CHAIN LENGTH OF A NOVOLAC FROM THE FORMALDEHYDE-TO-PHENOL RATIO

The resin and the conventions

A novolac for a diazonaphthoquinone resist is made from pure m-cresol and formaldehyde. The molar ratio of formaldehyde to m-cresol in the feed is r = 0.70. Two averages are wanted: the number of cresol units per molecule, Xₙ, and the number-average molar mass, Mₙ.

Four premises define the count.

1. Every formaldehyde ends as one methylene bridge, –CH₂–, between two cresol units.
2. No bridge closes a ring of cresol units. The aromatic rings inside the units do not matter here.
3. The ratio r is less than 1.
4. Free m-cresol counts as a molecule with one unit. Water is not part of the resin and is left out of both averages.

With Ar–H for a cresol unit that carries a replaceable ring hydrogen, each bridge forms by

2 Ar–H + CH₂O → Ar–CH₂–Ar + H₂O

The atomic masses are given as 12.011 amu for C, 1.008 amu for H and 15.999 amu for O. Multiplied by the Avogadro constant, they give these molar masses:

M (m-cresol, C₇H₈O) = 108.140 g/mol
F (formaldehyde, CH₂O) = 30.026 g/mol
W (water, H₂O) = 18.015 g/mol

The amount of m-cresol in the feed is N₀, in moles. The amount of formaldehyde is then rN₀.

WRONG ATTEMPT: this derivation contains an error, and its value of Mₙ is wrong

Read it as you would read a colleague's notes, and look for the line that you would not sign.

(a) Before any reaction there are N₀ moles of cresol molecules. There will be rN₀ moles of bridges.

Pause and predict: what does one new bridge do to the number of resin molecules?

It joins two molecules into one. They were separate beforehand, because a bridge within one molecule would close a ring. So each bridge lowers the number of molecules by one.

(b) The amount of resin molecules at the end is N = N₀ − rN₀ = N₀(1 − r).

(c) The N₀ moles of cresol units are shared among N moles of molecules, so

Xₙ = N₀/N = 1/(1 − r) = 3.33

(d) Each formaldehyde is built into the resin and adds its molar mass F. The mass of the resin is

m = N₀M + rN₀F

(e) Division by N gives

Mₙ = (M + rF)/(1 − r) = 430.5 g/mol (WRONG)

The symptom

Pause and predict: if you put the whole flask on a balance before and after the reaction, with nothing allowed to escape, what must the two readings do?

They must agree, because mass is conserved. Test the attempt on a feed of 10 mol of m-cresol and 7 mol of formaldehyde, which has the required ratio.

Mass of the feed: 10M + 7F, or 1291.6 g
Mass of the resin by line (d): also 1291.6 g
Mass of the water from 7 mol of bridges: 7W, or 126.1 g
Resin and water together: 1417.7 g

The flask has gained 126.1 g from nowhere. The attempt has given the whole feed to the resin, and the reaction equation still demands its water.

The smallest bridged molecule shows the same fault atom by atom. Before reading on, write down the formula of two cresol units joined by one CH₂.

Two C₇H₈O lose one hydrogen each and gain CH₂. The result is C₁₅H₁₆O₂, with a molar mass of 228.291 g/mol. The rule in line (d) gives 2M + F = 246.306 g/mol, which belongs to C₁₅H₁₈O₃. The surplus is H₂O.

The faulty line

Pause and decide: which of the lines (a) to (e) fails first?

It is line (d). The sum N₀M + rN₀F is the mass of everything in the closed flask, resin and water together. The line calls it the mass of the resin. Formaldehyde does bring F into the flask, but its oxygen leaves the resin as water, together with two hydrogens from the aromatic rings.

Lines (a) to (c) count molecules and units and use no mass. They stand, and so does Xₙ = 3.33. Line (e) divides correctly but inherits the wrong mass.

The mended derivation

Start again from line (b), N = N₀(1 − r), and repair the mass.

Pause and predict: by how much does the mass of the resin grow when one mole of bridges forms?

One mole of formaldehyde enters and one mole of water leaves. Call the net gain B:

B = F − W

In atoms, CH₂O minus H₂O leaves C. The net gain is the molar mass of carbon, B = 12.011 g/mol. The bridge itself is CH₂, but its two hydrogens are balanced by the two that the aromatic rings gave up.

(d′) The mass of the resin is therefore

m = N₀M + rN₀(F − W) = N₀(M + rB)

(e′) Division by N = N₀(1 − r) gives

Mₙ = (M + rB)/(1 − r)

For the m-cresol novolac at r = 0.70:

Xₙ = 1/(1 − r) = 3.33
Mₙ = 388.5 g/mol

There is a second way to write the result. Pause and predict: how many bridges does a molecule hold on average?

There are rN₀ moles of bridges in N₀(1 − r) moles of molecules. The average is r/(1 − r), which equals Xₙ − 1. Hence

Mₙ = XₙM + (Xₙ − 1)B

A molecule without closed rings of units has one bridge fewer than it has units, and the average keeps that pattern. Here the average is 2.33 bridges per molecule.

Check the result on molecules you can count

Take 10 cresol units and 7 bridges and arrange them as three molecules:

one free m-cresol: 1 unit, 0 bridges
one linear trimer: 3 units, 2 bridges
one branched hexamer: 6 units, 5 bridges

The branch is possible because m-cresol has three free ring positions ortho or para to its OH group. One unit of the hexamer uses all three.

Pause and predict the formula of a molecule with k units.

The k units supply C₇ₖH₈ₖOₖ, and each of the k − 1 bridges adds one net carbon. The molecule has 8k − 1 carbons, 8k hydrogens and k oxygens. The three molar masses are

C₇H₈O: 108.1 g/mol
C₂₃H₂₄O₃: 348.4 g/mol
C₄₇H₄₈O₆: 708.9 g/mol

Their mean is 388.5 g/mol, in agreement with line (e′). The mean number of units is 10/3, in agreement with line (c).

Now change the mixture. Let all molecules be linear, and let the fraction of molecules with k units be (1 − r)rᵏ⁻¹ for k = 1, 2, 3 and so on. Pause and predict: does Mₙ change?

It does not. The mean of k in this mixture is

Σ k(1 − r)rᵏ⁻¹ = 1/(1 − r)

A molecule with k units has the molar mass kM + (k − 1)B. Its average is XₙM + (Xₙ − 1)B, the same as before. Under the four premises, Mₙ depends on the numbers of units and bridges, and the way they are spread over the molecules drops out.

The size of the error

Subtract the mended result from the wrong one. Pause and predict what remains.

ΔMₙ = r(F − B)/(1 − r) = rW/(1 − r) = (Xₙ − 1)W

The attempt leaves one water molecule on every bridge. In numbers:

wrong value: 430.5 g/mol
mended value: 388.5 g/mol
error: 42.0 g/mol too high

Relative to the mended value, the error is

ΔMₙ/Mₙ = rW/(M + rB) = 10.8 %

Does this percentage rise or fall when more formaldehyde is fed? Its derivative with respect to r is MW/(M + rB)², which is positive, so it rises. As r approaches 1, it tends to W/(M + B) = 15.0 %.

What the slip does to a recipe

Suppose the target is Mₙ = 388.5 g/mol and the feed ratio is to be found. Solve line (e′) for r:

Mₙ − rMₙ = M + rB
r = (Mₙ − M)/(Mₙ + B)

This returns r = 0.70. Pause and predict: will someone who uses the wrong formula weigh in too much formaldehyde or too little?

The wrong formula puts F in place of B. The denominator grows, and the ratio comes out too small:

r′ = (Mₙ − M)/(Mₙ + F) = 0.670

The resin made at r′ follows the correct relations. It has Xₙ = 3.03 and Mₙ = 351.9 g/mol, so its chains are shorter than planned. The slip overstates the molar mass of a given feed, and it therefore understates the formaldehyde needed for a given molar mass.

The feed ratio r runs along the horizontal axis, with m-cresol kept as the monomer, and the two curves give Mₙ by the mended and by the wrong formula. The wrong curve lies higher, and the gap widens as r grows. It reaches the target of 388.5 g/mol already at r′ = 0.670, where the mended curve is still below the target and needs r = 0.70 to reach it.

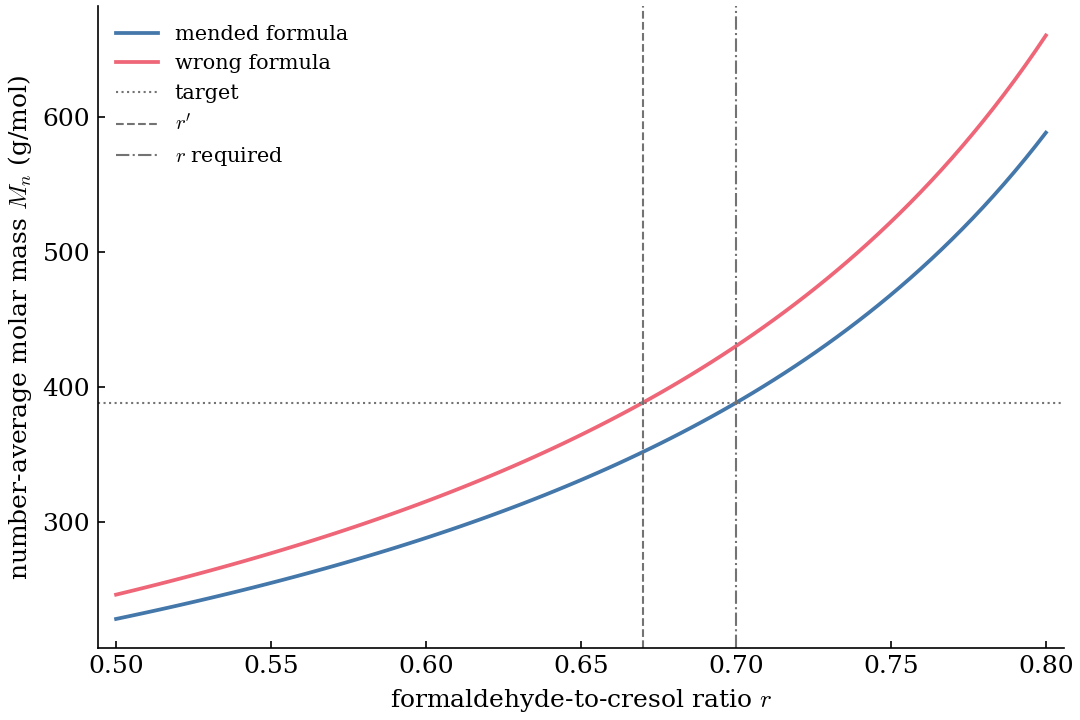

Try it yourself

Use r = 3/5 with the same monomer. Find Xₙ, the mean number of bridges, Mₙ and the error of the wrong formula before you read the answer.

Answer: Xₙ = 5/2, and there are 3/2 bridges per molecule. Then Mₙ = (5/2)M + (3/2)B = 288.4 g/mol. The wrong formula adds (3/2)W, which is 27.0 g/mol too much.